BUILT-IN FIELD ENHANCEMENT OF DOPANT DIFFUSION
Office hours: six problems with solutions

Conventions. C(x) is the concentration of one fully ionised, singly charged dopant, and J is its particle flux along +x. The potential is ψ, the field is E = −dψ/dx, and V_T = kT/q with q > 0. The electron and hole densities are n and p, and nᵢ > 0 is the intrinsic density. Temperature, band gap and nᵢ are uniform. The zero of ψ lies where n = nᵢ.

PROBLEM 1. The field that the electrons set up

Lecturer: The dopant is a donor, so each ion carries +q. Its mobility obeys the Einstein relation μ = D/V_T. The carriers follow Boltzmann statistics with one constant Fermi level. Write J without E and without ψ.

Solution.

Student: The ions drift and diffuse, so I start from

J = −D dC/dx + (D/V_T) C E.

Lecturer: Now the carriers. Boltzmann statistics with a constant Fermi level give

n = nᵢ exp(ψ/V_T),  p = nᵢ exp(−ψ/V_T).

Take the logarithm of the first and differentiate: dψ/dx = V_T (1/n) dn/dx. Hence

E = −V_T (1/n) dn/dx.

Student: But n has a gradient. Why don't the electrons diffuse away?

Lecturer: Compute their flux. With electron diffusivity Dₙ and mobility Dₙ/V_T it is −Dₙ dn/dx − (Dₙ/V_T) n E. Insert E: the second term becomes +Dₙ dn/dx, and the sum is zero. The field is the one that holds the electrons back.

Student: And the same field pushes the positive ions the other way.

Lecturer: Yes, towards lower n. Insert E into J:

J = −D [ dC/dx + (C/n) dn/dx ].

Student: What if D depends on n, because charged point defects carry the dopant?

Lecturer: The flux law that we took as a premise has the same local D in both terms. It factors out, whatever its dependence on n. The bracket is what we study.

PROBLEM 2. Electron density from dopant density

Lecturer: Assume local neutrality, n − p = C. Find n as a function of C.

Solution.

Student: The two Boltzmann factors multiply to np = nᵢ². So p = nᵢ²/n, and neutrality becomes

n² − C n − nᵢ² = 0.

The product of the roots is −nᵢ², so one root is positive and one negative. A density is positive, hence

n = (C + s)/2,  s = √(C² + 4nᵢ²).

Now my objection. If the charge density is zero, Gauss's law makes E uniform. How can E follow the profile?

Lecturer: Neutrality here means that the net charge is small compared with qC. It is a condition on the sum n − p − C, and it lets us compute n to leading order. The field then follows from n, and Gauss's law returns the small charge that belongs to it: ρ = ε dE/dx, with ε the permittivity. We shall compute that charge in Problem 6 and compare it with qC.

Student: So Poisson's equation becomes a check.

Lecturer: Under these premises, yes. A solver then carries C as its unknown at each node and obtains n from the formula above.

PROBLEM 3. The enhancement factor

Lecturer: Write the flux as J = −h D dC/dx and find h. Then repeat the argument for an acceptor.

Solution.

Student: By the chain rule dn/dx = (dn/dC) dC/dx, so

h = 1 + (C/n) dn/dC.

The derivative of s is C/s. Therefore

dn/dC = (1 + C/s)/2 = (s + C)/(2s) = n/s.

The n cancels:

h = 1 + C/s = 1 + C/√(C² + 4nᵢ²).

Lecturer: Look at your middle line again. It says 2 dn/dC = 1 + C/s, which is h itself.

Student: Then h dC/dx = 2 dn/dx, and the flux is

J = −2D dn/dx.

That looks like twice the Fickian flux, even in lightly doped material.

Lecturer: It is twice D times the gradient of n, and n is not C. For C much smaller than nᵢ the derivative dn/dC tends to 1/2, and the two factors cancel.

Student: And the acceptor? Its charge is −q, so the drift term changes sign.

Lecturer: The majority carrier changes as well. The drift term is −(D/V_T) C E, and the field in terms of holes is E = +V_T (1/p) dp/dx. The product is −D (C/p) dp/dx. Neutrality reads p − n = C, so p obeys the quadratic equation that n obeyed before. The same h follows.

PROBLEM 4. Bounds, and the premise behind the upper one

Lecturer: (a) Show that 1 ≤ h < 2 and find where h = 3/2. (b) Find out whether the upper bound survives when Boltzmann statistics are dropped.

Solution of (a).

Student: C is not negative, so C/s ≥ 0, with equality at C = 0. Since nᵢ > 0, s is greater than C, so C/s < 1. That gives 1 ≤ h < 2. In between,

dh/dC = 4nᵢ²/s³ > 0,

so h rises steadily with C. Setting C/s = 1/2 gives 4C² = C² + 4nᵢ², hence C = 2nᵢ/√3.

Lecturer: So the concentration scale of the effect is nᵢ at the process temperature.

Solution of (b).

Student: I would have guessed that 2 is a limit of nature: one part diffusion, at most one part drift.

Lecturer: Test the guess. Take a parabolic conduction band with effective density of states N_c, so that n = N_c F(η). Here F is the Fermi–Dirac integral of order 1/2, normalised so that F → exp(η) for η → −∞, and η is the Fermi level above the band edge in units of kT. Drop the holes, so n = C. Keep the Einstein relation for the ions.

Student: The Fermi level is constant, so η moves with the potential: dψ/dx = V_T dη/dx. The flux is −D (dC/dx + C dη/dx), which gives

h = 1 + C dη/dC = 1 + F(η)/F′(η).

For η → −∞ the quotient tends to 1, and h tends to 2.

Lecturer: Now take η = 2.

Student: I get h = 2.93. That is above 2.

Lecturer: So the upper bound belongs to the Boltzmann premise. Whenever you quote h < 2, quote the premise with it.

PROBLEM 5. The flux through a cell face

Lecturer: Back to Boltzmann carriers. Two nodes a distance Δx apart hold C_L on the left and C_R on the right. Between them D is uniform and the flux is steady, so J does not depend on x. Find J, and write it as J = −h_f D (C_R − C_L)/Δx.

Solution.

Student: Couldn't I evaluate h at the mean concentration and move on?

Lecturer: Integrate first, then judge. Integrate J = −2D dn/dx over the cell:

J = −2D (n_R − n_L)/Δx.

Student: Then h_f = 2(n_R − n_L)/(C_R − C_L). In a flat region that is zero divided by zero, and my code stops.

Lecturer: Remove the division by hand. Since 2n = C + s,

2(n_R − n_L) = (C_R − C_L) + (s_R − s_L).

Also s_R² − s_L² = C_R² − C_L², so

s_R − s_L = (C_R − C_L)(C_R + C_L)/(s_R + s_L).

Divide by C_R − C_L:

h_f = 1 + (C_L + C_R)/(s_L + s_R).

The denominator is at least 4nᵢ. For C_L = C_R the formula returns h at that concentration.

Student: And how does my midpoint value compare?

Lecturer: h_f is the average of h over the interval from C_L to C_R. The second derivative is

d²h/dC² = −12 nᵢ² C/s⁵,

which is negative for C > 0, so h is strictly concave there. By the Hermite–Hadamard inequality, for two different concentrations,

[h(C_L) + h(C_R)]/2 < h_f < h((C_L + C_R)/2).

The midpoint value is too high, and the mean of the end values is too low.

Student: Now I want the derivatives of J with respect to C_L and C_R. Do I have to differentiate that quotient?

Lecturer: Use the form with n instead. D is held fixed here, and 2 dn/dC = h, so

∂J/∂C_R = −D h(C_R)/Δx,  ∂J/∂C_L = +D h(C_L)/Δx.

The flux contains h_f, while its Jacobian contains h at the nodes.

PROBLEM 6. Arsenic in silicon

Lecturer: Arsenic diffuses in silicon at 1000 °C, with C from 10¹⁸ to 10²¹ cm⁻³. Treat it as a fully ionised single donor with Boltzmann carriers over the whole range. Take an assumed intrinsic density nᵢ = 10¹⁹ cm⁻³ at this temperature. For the field, let the profile fall locally as exp(−x/λ) with an assumed λ = 20 nm. Tabulate n, h and E, check neutrality, and compute one cell face.

Solution.

Student: Since 0 °C is 273.15 K, the temperature is 1273.15 K, so V_T = 0.110 V. For the exponential profile dC/dx = −C/λ. With dn/dC = n/s the field is

E = −V_T (1/n) dn/dx = V_T (C/s)/λ = V_T (h − 1)/λ.

It points along +x, down the dopant gradient. The values are:

C = 10¹⁸ cm⁻³: n = 1.051 × 10¹⁹ cm⁻³, h = 1.0499, E = 2740 V/cm
C = 10¹⁹ cm⁻³: n = 1.618 × 10¹⁹ cm⁻³, h = 1.4472, E = 2.45 × 10⁴ V/cm
C = 10²⁰ cm⁻³: n = 1.010 × 10²⁰ cm⁻³, h = 1.9806, E = 5.38 × 10⁴ V/cm
C = 10²¹ cm⁻³: n = 1.000 × 10²¹ cm⁻³, h = 1.9998, E = 5.48 × 10⁴ V/cm

But you assumed nᵢ. How much of this table is your assumption?

Lecturer: Double nᵢ and see. h depends on the ratio C/nᵢ alone. At C = 10¹⁹ cm⁻³ it drops from 1.4472 to 1.2425, and at C = 10²¹ cm⁻³ from 1.9998 to 1.9992. Of these two entries, the one near nᵢ depends more on the assumption.

C runs from 10¹⁸ to 10²¹ cm⁻³ in the plot of h, with nᵢ held at 10¹⁹ cm⁻³ for one curve and at 2 × 10¹⁹ cm⁻³ for the other. Doubling nᵢ shifts the rise of h to twice the concentration. The curves are well apart near nᵢ and nearly meet at both ends of the range.

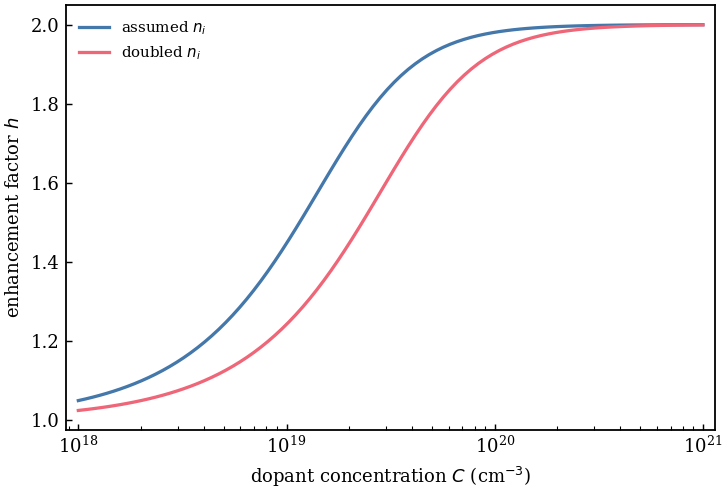

Student: Now the charge that neutrality left out. Differentiating E for the exponential profile gives

|dE/dx| = (V_T/λ²) · 4nᵢ² C/s³.

Since s ≥ 2nᵢ, the factor 4nᵢ²/s³ is at most 1/(2nᵢ). So the net charge relative to qC obeys

|ρ|/(qC) ≤ ε V_T/(2 q nᵢ λ²).

Lecturer: With an assumed relative permittivity of 12 the right side is 0.91 %. For this λ the neutral solution is consistent with Gauss's law to that level at every C in the table.

Student: And the Boltzmann premise at the highest concentration?

Lecturer: The table adopts it and does not test it. By Problem 4(b), degenerate electrons can carry h above 2, so the last line is the value of the Boltzmann model.

Student: For the cell face I take neighbouring nodes at 10¹⁹ and 10²⁰ cm⁻³. The formula of Problem 5 gives h_f = 1.8847. The midpoint value is 1.9398, which is 2.9 % too high. The mean of the end values is 1.7139, which is 9.1 % too low.

Lecturer: So in this model the built-in field multiplies the Fickian flux by

h = 1 + C/√(C² + 4nᵢ²),

which runs from 1.0499 at 10¹⁸ cm⁻³ to 1.9998 at 10²¹ cm⁻³.